Backscattering mean free path from the low-field mobility: a silicon nanowire with one subband

1. MODEL, CONVENTIONS, RESULT

Model
• Channel of a nanowire MOSFET at low drain bias, treated as a uniform wire of length L along x between two reservoirs.
• Electrons occupy one subband with g equivalent valleys. Each valley is parabolic with the same mass m along x.
• Scattering is elastic. Successive scatterings add without interference.

Symbols
• q > 0 is the elementary charge, so an electron carries −q.
• ε is the energy above the subband bottom, ζ the Fermi level measured from the same point, and η = ζ/kT.
• K is the wave number and v = √(2ε/m) the speed at energy ε.
• f(ε) = 1/(1 + exp((ε − ζ)/kT)) is the Fermi function, and w(ε) = −∂f/∂ε = ∂f/∂ζ.
• n is the number of electrons per length, and μ > 0 the low-field mobility. The one-dimensional conductivity σ = qnμ is conductance times length.
• τ_m(ε) is the momentum relaxation time: with the field off, the mean velocity of carriers at energy ε decays as exp(−t/τ_m).
• v_T = √(2kT/(πm)) is the mean speed of Maxwell-distributed carriers that move towards +x.

Fermi–Dirac integrals
F(j, η) = (1/Γ(j+1)) ∫₀^∞ u^j du/(1 + exp(u − η)) for j > −1.
They obey dF(j, η)/dη = F(j−1, η), and this rule defines F(−1, η). Since F(0, η) = ln(1 + e^η),
F(−1, η) = 1/(1 + e^−η).

Definition of λ(ε)
A forward-moving carrier that crosses a slice dx is turned back in it with probability dx/λ(ε). This is the backscattering mean free path.

Definition of ⟨λ⟩
Raise the Fermi level of one reservoir slightly. It then injects extra carriers. ⟨λ⟩ is the average of λ(ε) over these extra carriers.

Result
λ(ε) = 2 v τ_m    (1)
⟨λ⟩ = (2kT/q)(μ/v_T) F(−1/2, η)/F(−1, η)    (2)

Carrier density, used in both routes
Spin gives a factor 2, valleys give g, and the two signs of K give another 2. With dK = dε/(ħv), the density of states per length is
ρ(ε) = 2·g·2/(2πħv) = 4g/(hv).
Hence
n = ∫₀^∞ ρ f dε = (4g/h)√(m/2) ∫₀^∞ ε^(−1/2) f dε.
The integral equals √(kT) Γ(1/2) F(−1/2, η), and Γ(1/2) = √π, so
n = (2g/h) √(2πmkT) F(−1/2, η).
The definition of v_T gives v_T √(2πmkT) = 2kT. Therefore
n = (2g/h)(2kT/v_T) F(−1/2, η).    (3)

2. ROUTE A: MATCH LANDAUER TO BOLTZMANN

The conductance of a long wire is written twice, once through transmission and once through relaxation.

A1. Transmission of a wire of length L
Put two sections in series, with transmissions T₁ and T₂ and reflections R₁ = 1 − T₁ and R₂ = 1 − T₂. Summing over repeated reflections between them gives
T = T₁T₂(1 + R₁R₂ + (R₁R₂)² + …) = T₁T₂/(1 − R₁R₂).
Then
(1 − T)/T = (1 − R₁R₂ − T₁T₂)/(T₁T₂) = (T₁ + T₂ − 2T₁T₂)/(T₁T₂) = R₁/T₁ + R₂/T₂.
The ratio of reflection to transmission is additive. A thin slice has R/T = dx/λ to first order in dx. Adding the slices gives (1 − T)/T = L/λ, or
T(ε) = λ/(λ + L).    (4)

A2. Landauer side
One subband with g valleys has g modes, each with two spins. For a small voltage V between the reservoirs, the difference of their Fermi functions is qV w. The Landauer formula gives
G = (2gq²/h) ∫₀^∞ T(ε) w dε.
By (4), L·T tends to λ as L grows. So
σ = lim GL = (2gq²/h) ∫₀^∞ λ(ε) w dε.    (5)

A3. Boltzmann side
A uniform field 𝓔 along x exerts the force −q𝓔. In the steady state
−(q𝓔/ħ) ∂f_K/∂K = −(f_K − f)/τ_m.
To first order in 𝓔, f_K on the left is replaced by f, and ∂f/∂K = ħv_x ∂f/∂ε, where v_x = ħK/m carries the sign of K. Thus
f_K − f = q𝓔τ_m v_x ∂f/∂ε = −q𝓔τ_m v_x w.
The current is
I = −q·2g ∫ (dK/2π) v_x (f_K − f) = q²𝓔·2g ∫ (dK/2π) v² τ_m w.
Both signs of K contribute equally. With dK = dε/(ħv),
σ = I/𝓔 = (2gq²/h) ∫₀^∞ 2vτ_m w dε.    (6)

A4. Match
Elastic scattering keeps carriers of different energy apart, so (5) and (6) can be compared energy by energy. To see this in the formulas, hold λ(ε) and τ_m(ε) fixed and let T → 0 at fixed ζ > 0. Then w becomes a delta function at ε = ζ, and the two integrals become λ(ζ) and 2v(ζ)τ_m(ζ). Since ζ is arbitrary,
λ(ε) = 2vτ_m,
which is (1).

A5. Average
The extra current injected at energy ε is proportional to the number of modes times w. The number of modes does not depend on ε here, so
⟨λ⟩ = ∫₀^∞ λ w dε / ∫₀^∞ w dε.
The denominator is f(0) = F(−1, η). Equation (5) becomes
qnμ = (2gq²/h) ⟨λ⟩ F(−1, η).
Solve for ⟨λ⟩ and insert (3):
⟨λ⟩ = hnμ/(2gq F(−1, η)) = (2kT/q)(μ/v_T) F(−1/2, η)/F(−1, η).
This is (2).

3. ROUTE B: COUNT REVERSALS, THEN USE EQUILIBRIUM

This route uses neither the Landauer conductance nor the response of the distribution to a field. It follows carriers in a field-free wire and obtains the mobility from the absence of current in equilibrium.

B1. Reversals and the factor 2
Let W(ε) be the rate at which a carrier reverses its direction. In a time dt it travels v dt and is turned back with probability v dt/λ, so
W = v/λ.
Let N₊ and N₋ be the numbers of carriers at energy ε that move right and left. For elastic transitions with equal forward and reverse rates, the exclusion factors cancel:
f₊(1 − f₋) − f₋(1 − f₊) = f₊ − f₋.
Hence
dN₊/dt = −W(N₊ − N₋),  dN₋/dt = +W(N₊ − N₋).
Subtract:
d(N₊ − N₋)/dt = −2W(N₊ − N₋).
One reversal changes N₊ − N₋ by 2, and this is where the factor comes from. The mean velocity is v(N₊ − N₋)/(N₊ + N₋), so it decays at the rate 2W. By the definition of τ_m, 1/τ_m = 2W, and
λ = v/W = 2vτ_m,
which is (1).

B2. Diffusion at one energy
Let j₊ and j₋ be the right-going and left-going number fluxes per energy, both counted positive. In the steady state
dj₊/dx = −(j₊ − j₋)/λ,  dj₋/dx = −(j₊ − j₋)/λ.
The net flux j = j₊ − j₋ is therefore constant along x. The density per energy is n_ε = (j₊ + j₋)/v. Adding the two equations gives
dn_ε/dx = −2j/(vλ), or j = −D dn_ε/dx with D(ε) = vλ/2.    (7)

Check on a finite wire: inject j₀ at x = 0 and nothing at x = L. The solution is
j₊ = j₀(λ + L − x)/(λ + L),  j₋ = j₀(L − x)/(λ + L).
The transmitted fraction j₊(L)/j₀ is λ/(λ + L), which agrees with (4).

B3. Flux driven by a gradient of filling
Keep the subband bottom level and let ζ vary slowly with x. Then n_ε = ρ f has the gradient ρ w dζ/dx. Summing (7) over energy gives the number flux
J = −S dζ/dx, with S = ∫₀^∞ D ρ w dε.    (8)

B4. Mobility from equilibrium
Add a weak field 𝓔. Electrons drift with the flux −μn𝓔, so to first order
J = −S dζ/dx − μn𝓔.
The field tilts the subband bottom by q𝓔 per length. In equilibrium the Fermi level is flat on an absolute scale, so ζ, measured from the bottom, obeys dζ/dx = −q𝓔. The flux must vanish:
0 = Sq𝓔 − μn𝓔.
Hence
μn = qS.    (9)
This is the Einstein relation for Fermi statistics.

B5. One-way flux
A reservoir at Fermi level ζ injects the flux
J₊ = ∫₀^∞ ½vρf dε.
Raising ζ by dζ adds ½vρw dζ at each energy. This is the weight in the definition of ⟨λ⟩, so
⟨λ⟩ = ∫₀^∞ λ·½vρw dε / ∫₀^∞ ½vρw dε.
By (7), λ·½v = D. The numerator is S and the denominator is dJ₊/dζ. With (9),
⟨λ⟩ = (μn/q)/(dJ₊/dζ).    (10)

B6. Evaluate
Since ½vρ = 2g/h,
J₊ = (2g/h) kT F(0, η),  dJ₊/dζ = (2g/h) F(−1, η).
Put this and (3) into (10). The factor 2g/h cancels, and
⟨λ⟩ = (2kT/q)(μ/v_T) F(−1/2, η)/F(−1, η),
which is (2) again.

4. WHAT EACH ROUTE ASSUMES

Both routes
• One parabolic subband and equal valleys. These enter through (3).
• Elastic scattering, so that each energy has its own λ.
• No interference between successive scatterings.
• Linear response: small voltage, weak field, slow gradients.
• μ is the mobility of the long wire at the same η and T at which ⟨λ⟩ is wanted.

Route A
• The Landauer formula, with reservoirs that inject equilibrium distributions and absorb every carrier that reaches them.
• The Boltzmann equation with a relaxation time that depends on energy.
• A limit of long L, in which GL becomes the conductivity.

Route B
• Equal forward and reverse rates for each pair of states, so that the exclusion factors cancel.
• Local filling of each energy by a Fermi function with slowly varying ζ.
• Zero current in equilibrium, with drift and diffusion added to first order.

The routes share the density (3) and the definitions of λ and ⟨λ⟩. The link between μ and λ comes from the response to a field in route A, and from diffusion and equilibrium in route B.

5. LIMITS

Low filling, η → −∞: both Fermi–Dirac integrals tend to e^η, and
⟨λ⟩ → 2kTμ/(qv_T).

High filling, η → +∞: F(−1/2, η) → 2√(η/π) and F(−1, η) → 1. With 2kT/v_T = √(2πmkT),
⟨λ⟩ → (μ/q)√(2πmkT)·2√(η/π) = 2mv_Fμ/q, where v_F = √(2ζ/m).
With μ = qτ_m/m this is 2v_Fτ_m, as (1) requires at the Fermi level.

6. THE SAME RESULT IN TWO AND THREE DIMENSIONS

Take an isotropic parabolic band in d dimensions, with τ_m a function of energy. Densities and fluxes now refer to unit cross-section, and an overline denotes the average over directions at fixed energy. For d > 1, λ is defined by the long-sample transmission λ/L, averaged over the injected carriers at energy ε.

Route A: the Landauer side is σ = q²∫ ½ |v_x|‾ ρ λ w dε, because ½ |v_x|‾ ρ is the one-way flux per energy at full occupation. The Boltzmann side is σ = q²∫ (v_x²)‾ τ_m ρ w dε. Matching gives
λ = 2 (v_x²)‾ τ_m / |v_x|‾.    (11)

Route B: the velocity correlation (v_x²)‾ exp(−t/τ_m), integrated over time, gives D = (v_x²)‾ τ_m. A long sample with density N per energy at one end and zero at the other carries the flux DN/L. The incident flux is ½ |v_x|‾ N. Their ratio is λ/L, which again gives (11).

d | (v_x²)‾ | |v_x|‾ | λ(ε)
1 | v² | v | 2vτ_m
2 | v²/2 | 2v/π | (π/2)vτ_m
3 | v²/3 | v/2 | (4/3)vτ_m

Equation (10) keeps its form, since λ·½ |v_x|‾ = D. With ρ ∝ ε^(d/2−1), n is proportional to Γ(d/2) F(d/2−1, η), and J₊ to Γ((d+1)/2) F((d−1)/2, η). The direction averages in the table satisfy |v_x|‾/v = Γ(d/2)/(√π Γ((d+1)/2)). The gamma functions cancel:
J₊ = (nv_T/2) F((d−1)/2, η)/F(d/2−1, η).
Differentiating the numerator integral at fixed prefactor and using (10),
⟨λ⟩ = (2kT/q)(μ/v_T) F(d/2−1, η)/F((d−3)/2, η).    (12)
For d = 1 this is (2). For d = 2 the ratio is F(0, η)/F(−1/2, η).

7. WORKED EXAMPLE

Given: T = 300 K, μ = 200 cm²/(V s), n = 5 × 10⁶ cm⁻¹.
Model wire: assumed mass m = 0.2 m_e along the wire, with m_e the free-electron mass, and assumed valley degeneracy g = 2. The results below belong to this model.

Step 1. v_T = 1.20 × 10⁵ m/s.
Step 2. Equation (3) requires F(−1/2, η) = 1.20. Its root is η = 1.39, so ζ = 36.1 meV.
Step 3. F(−1, η) = 0.801. The degeneracy factor in (2) is 1.50.
Step 4. The low-filling formula alone would give 8.60 nm. With the degeneracy factor,
⟨λ⟩ = 12.9 nm.

Finite wire
Take L = 20 nm. If λ does not depend on energy, the transmission is
⟨λ⟩/(⟨λ⟩ + L) = 0.392.
The conductance is then G = σ/(L + λ). The apparent mobility GL/(qn) is
μ_app = μL/(L + λ) = 122 cm²/(V s).
Equivalently,
1/μ_app = 1/μ + λ/(μL).
By (2), the last term contains v_T, η and L, but not μ.

Now let the squared matrix element for reversal be the same at every energy. By the golden rule W is proportional to the density of final states, hence to 1/v. Then λ = v/W ∝ v² ∝ ε, so λ = λ₁ε/kT. Integration by parts gives ⟨λ⟩ = λ₁F(0, η)/F(−1, η). The same mobility requires the same ⟨λ⟩, hence λ₁ = 6.40 nm. The average transmission of the finite wire is now
∫₀^∞ [λ/(λ + L)] w dε / F(−1, η) = 0.352.
It is smaller than for constant λ. The reason is that λ/(λ + L) has the second derivative −2L/(λ + L)³ < 0 with respect to λ. By Jensen's inequality its average does not exceed its value at ⟨λ⟩. So μ fixes the long-wire conductance, while for finite L the value at ⟨λ⟩ is an upper bound on the average transmission.

8. EXERCISES WITH SOLUTIONS

Exercise 1. Let τ_m be independent of energy. Find μ, and write ⟨λ⟩ in terms of τ_m.
Solution. Integrate (6) by parts, with v = 0 at ε = 0 and dv/dε = 1/(mv):
∫₀^∞ v w dε = ∫₀^∞ f/(mv) dε = hn/(4gm).
So σ = q²nτ_m/m and μ = qτ_m/m. Since 2kT/m = πv_T², (2) becomes
⟨λ⟩ = πv_Tτ_m F(−1/2, η)/F(−1, η).
For the model wire τ_m = 22.7 fs.

Exercise 2. For energy-independent λ, at which length does the apparent mobility of the model wire reach nine tenths of μ?
Solution. L/(L + λ) = 9/10 gives L = 9λ = 116 nm.

Exercise 3. The density is lowered to n = 10⁵ cm⁻¹, and the mobility reading is unchanged. Find ⟨λ⟩.
Solution. Equation (3) now gives η = −3.71. The degeneracy factor falls to 1.01, and ⟨λ⟩ = 8.66 nm. At equal μ and T, the smaller filling gives the shorter mean free path here.

The mean free path ⟨λ⟩ rises with density, leaving the constant low-filling limit and joining the high-filling line hnμ/(2gq), which is (2) with F(−1, η) = 1. The curves show ⟨λ⟩ and its two limits against n for the model wire, with T = 300 K, μ = 200 cm²/(V s), m = 0.2 m_e and g = 2 held fixed.

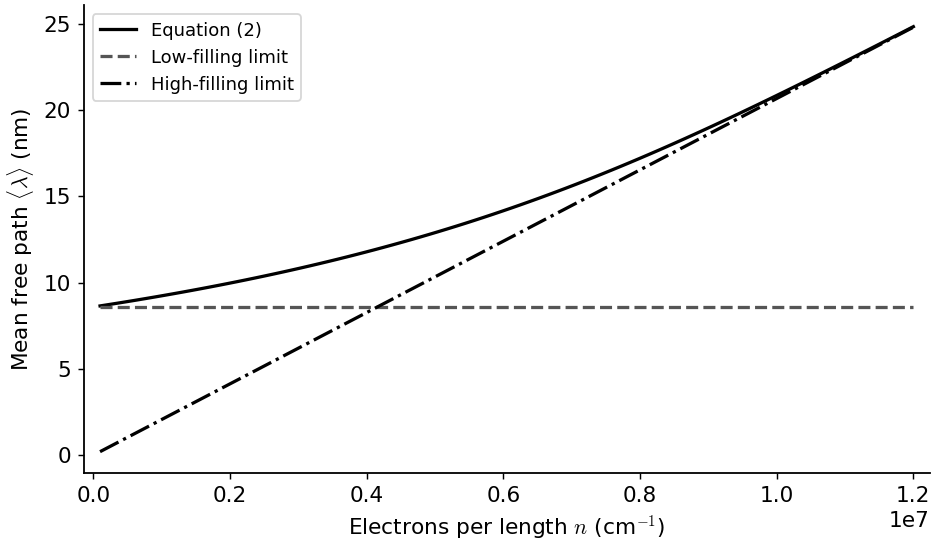

